# Apparent activation energy of nitride etching along the boiling line

Dear colleague,

An Arrhenius plot made from boiling acid baths changes two things at once: the temperature and the water activity. The problems below separate them and end with your PECVD nitride in acid boiling at 165 °C.

The nitride etch rate is taken to be

$$r=A\,e^{-E/RT}\,a_w^{\,m},$$

with $A$, $E$ and $m$ constant. Here $T$ is the absolute temperature, $R$ the gas constant and $a_w$ the water activity, referred to pure liquid water at the same temperature. The acid therefore enters the rate through $T$ and $a_w$ alone, and $E$ is the activation energy at fixed water activity.

The vapour is an ideal gas. The molar volume of liquid water is neglected, so the pressure does not change the chemical potential or enthalpy of the liquid.

## Problem 1. The water activity in a boiling bath

The acid boils at total pressure $P$, and its bubbles contain water vapour alone. Express $a_w$ through $P$ and the saturation pressure $P_{\rm sat}(T)$ of pure water.

**Solution.** Let $\mu_l^*(T)$ be the chemical potential of pure liquid water and $\mu_v^\circ(T)$ that of the vapour at a reference pressure $p^\circ$. Water in the acid is in equilibrium with vapour at pressure $P$:

$$\mu_l^*+RT\ln a_w=\mu_v^\circ+RT\ln\frac{P}{p^\circ}.$$

Pure water at the same temperature is in equilibrium with its vapour at $P_{\rm sat}$:

$$\mu_l^*=\mu_v^\circ+RT\ln\frac{P_{\rm sat}}{p^\circ}.$$

Subtracting the second equation from the first gives

$$a_w=\frac{P}{P_{\rm sat}(T)}.$$

The composition of the acid has dropped out. At a given pressure, the boiling temperature alone fixes the water activity.

## Problem 2. How the activity changes along the boiling line

You change the acid concentration so that the bath boils at another temperature under the same pressure. Find the slope of $\ln a_w$ against $1/T$.

**Solution.** The equilibrium of pure water in Problem 1 can be written as

$$\ln\frac{P_{\rm sat}}{p^\circ}=\frac{1}{R}\left(\frac{\mu_l^*}{T}-\frac{\mu_v^\circ}{T}\right).$$

The Gibbs–Helmholtz relation states that, at fixed pressure and composition, $\mu/T$ has the derivative $h$ with respect to $1/T$, where $h$ is the molar enthalpy. With $\Delta H=h_v-h_l^*$, the molar vaporisation enthalpy of pure water at temperature $T$,

$$\frac{d\ln P_{\rm sat}}{d(1/T)}=-\frac{\Delta H}{R}.$$

Since $P$ is constant, $\ln a_w=\ln P-\ln P_{\rm sat}$ has the opposite slope:

$$\left(\frac{d\ln a_w}{d(1/T)}\right)_{\rm boil}=+\frac{\Delta H(T)}{R}.$$

For $\Delta H>0$, a bath that boils hotter has a lower water activity.

## Problem 3. A number for the activity

Let the vaporisation enthalpy be linear in temperature,

$$\Delta H(T)=\Delta H_0+\Delta C\,(T-T_0),$$

where $T_0$ is the boiling temperature of pure water at your pressure $P$. For a model water, take the assumed values $T_0=$ 373 K, $\Delta H_0=$ 40 kJ/mol and $\Delta C=$ −40 J/(mol K). Find $a_w$ in the bath boiling at 165 °C.

**Solution.** At $T_0$ the saturation pressure equals $P$, so $a_w(T_0)=1$. Problem 2, written as a derivative with respect to $T$, then gives

$$\ln a_w=-\int_{T_0}^{T}\frac{\Delta H(T')}{RT'^2}\,dT'.$$

The integrand has one part proportional to $1/T'^2$ and another proportional to $1/T'$. Integrating both,

$$\ln a_w=-\frac{\Delta H_0-\Delta C\,T_0}{R}\left(\frac1{T_0}-\frac1T\right)-\frac{\Delta C}{R}\ln\frac{T}{T_0}.$$

At $T=$ 438.15 K the model gives $\Delta H=$ 37.4 kJ/mol and $a_w=$ 0.156. The value of $P$ is not needed separately, because it enters through $T_0$.

## Problem 4. The apparent activation energy

Define the apparent activation energy along the boiling line as

$$E_{\rm boil}=-R\left(\frac{d\ln r}{d(1/T)}\right)_{\rm boil}.$$

Find it, and find what happens to the Arrhenius prefactor when $\Delta H$ is constant.

**Solution.** The logarithm of the rate law is

$$\ln r=\ln A-\frac{E}{RT}+m\ln a_w.$$

Differentiating with respect to $1/T$ and inserting the slope from Problem 2,

$$\left(\frac{d\ln r}{d(1/T)}\right)_{\rm boil}=-\frac{E}{R}+\frac{m\,\Delta H}{R}.$$

Hence

$$\boxed{E_{\rm boil}(T)=E-m\,\Delta H(T)}$$

For $m>0$ the apparent energy is lower than $E$, because the loss of water opposes the thermal acceleration. If $m\,\Delta H>E$, the sign reverses and the hotter boiling bath etches more slowly.

For constant $\Delta H$, the activity is $a_w=e^{-\Delta H/RT_0}\,e^{\Delta H/RT}$, so

$$r=\left(A\,e^{-m\Delta H/RT_0}\right)e^{-(E-m\Delta H)/RT}.$$

The plot is then a straight line, but neither its slope nor its intercept gives the constants of the original rate law directly. The intercept yields $A$ multiplied by $e^{-m\Delta H/RT_0}$.

## Problem 5. The same acid below its boiling point

Now keep the composition fixed and lower the temperature, so that the bath no longer boils. Which activation energy applies?

**Solution.** Let $\bar h_w$ be the partial molar enthalpy of water in the acid and define

$$L=\bar h_w-h_l^*.$$

Since $R\ln a_w=\mu_w/T-\mu_l^*/T$, where $\mu_w$ is the chemical potential of water in the acid, the Gibbs–Helmholtz relation at fixed pressure and composition gives

$$\left(\frac{\partial\ln a_w}{\partial(1/T)}\right)_{\rm comp}=\frac{L}{R}.$$

The activation energy at fixed composition is therefore

$$E_{\rm comp}=E-mL.$$

Its difference from the boiling-line value is

$$E_{\rm comp}-E_{\rm boil}=m(\Delta H-L)=m(h_v-\bar h_w).$$

The last bracket is the enthalpy needed to vaporise one mole of water out of the acid at fixed composition. Two vaporisation enthalpies thus have two distinct roles. That of pure water connects the boiling line with fixed activity; that of water in the acid connects it with fixed composition.

## Problem 6. The slope from two boiling baths

You measure rates $r_1$ and $r_2$ in baths boiling at $T_1<T_2$ under the same pressure. What does the two-point Arrhenius slope give when $\Delta H$ is linear in $T$?

**Solution.** The two-point energy is

$$E_{12}=\frac{R\ln(r_2/r_1)}{1/T_1-1/T_2}.$$

Take the difference of the activity formula in Problem 3 between the two baths:

$$\ln\frac{a_{w,2}}{a_{w,1}}=-\frac{\Delta H_0-\Delta C\,T_0}{R}\left(\frac1{T_1}-\frac1{T_2}\right)-\frac{\Delta C}{R}\ln\frac{T_2}{T_1}.$$

Put this into the logarithm of the rate ratio and define

$$T_m=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.$$

The result is

$$E_{12}=E-m\left[\Delta H_0+\Delta C\,(T_m-T_0)\right]=E_{\rm boil}(T_m).$$

The temperature $T_m$ is the average of $T$ taken uniformly over the interval in $1/T$, so it lies between $T_1$ and $T_2$. For baths boiling at 160 °C and 170 °C it is 164.96 °C. This pair therefore gives the local apparent energy within 0.1 K of your working temperature.

## Problem 7. Your PECVD nitride at 165 °C

Take a model PECVD nitride film with assumed $E=$ 100 kJ/mol and assumed $m=$ 0.8. Its given thickness is 120 nm, and its given rate in the bath boiling at 165 °C is 0.2 nm/s. Use the model water of Problem 3.

Find $E_{\rm boil}$. Then predict the rate in baths whose concentration has been adjusted so that they boil at 160 °C and 170 °C under the same pressure. Compare these with the original acid cooled to 160 °C at fixed composition, for which $L=$ −5 kJ/mol is assumed constant over the cooling interval.

**Solution.** The vaporisation enthalpy at 165 °C is already known from Problem 3. The boxed result gives

$$E_{\rm boil}=E-m\,\Delta H=\text{70.1 kJ/mol}.$$

Because $d\ln r/dT=E_{\rm boil}/RT^2$ along the boiling line, the local rate increase is 4.39 % per kelvin. At fixed water activity, $E$ replaces $E_{\rm boil}$ and the increase is 6.26 % per kelvin.

For another boiling bath at temperature $T_j$, the prefactor cancels from the rate ratio:

$$\frac{r_j}{r}=\exp\left[-\frac ER\left(\frac1{T_j}-\frac1T\right)\right]\left(\frac{a_{w,j}}{a_w}\right)^m.$$

The activities follow from Problem 3. For the cooled acid, Problem 5 gives $E_{\rm comp}=$ 104 kJ/mol and

$$\frac{r_{\rm cool}}{r}=\exp\left[-\frac{E_{\rm comp}}R\left(\frac1{T_1}-\frac1T\right)\right].$$

The time to remove the film is its thickness divided by the rate:

| Bath | Temperature (°C) | Rate (nm/s) | Removal time (s) |
|---|---:|---:|---:|
| Adjusted, boiling | 160 | 0.160 | 749 |
| Original, boiling | 165 | 0.2 | 600 |
| Adjusted, boiling | 170 | 0.249 | 483 |
| Original, cooled | 160 | 0.144 | 834 |

The two baths at 160 °C have the same temperature but different rates. The boiling one is faster because its water activity is 0.176, whereas that of the cooled acid is 0.153.

Does it matter whether a lower bath temperature is reached by adjusting the acid so that it still boils, or by cooling the original acid? The etch rates for both routes are plotted on a logarithmic axis for $E=$ 100 kJ/mol and $m=$ 0.8, with $L=$ −5 kJ/mol held constant over the whole range shown. The curves meet at 165 °C, and towards lower temperature the cooled acid falls behind the boiling one by a growing factor.

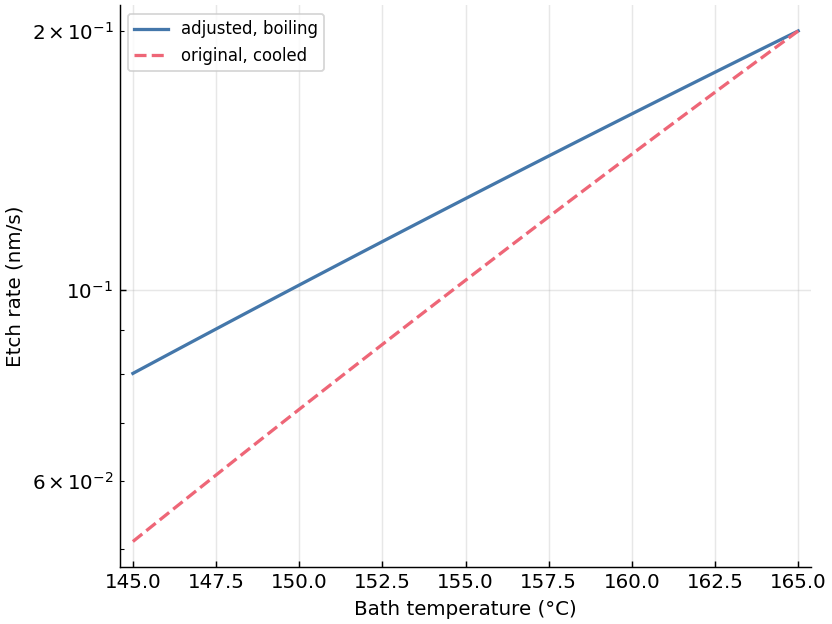

To recover the energy at fixed activity from your boiling-bath plot, add $m\,\Delta H$ to its slope energy. For this model film the correction is 29.9 kJ/mol. To predict the cooled bath instead, add $m(\Delta H-L)$, which is 33.9 kJ/mol.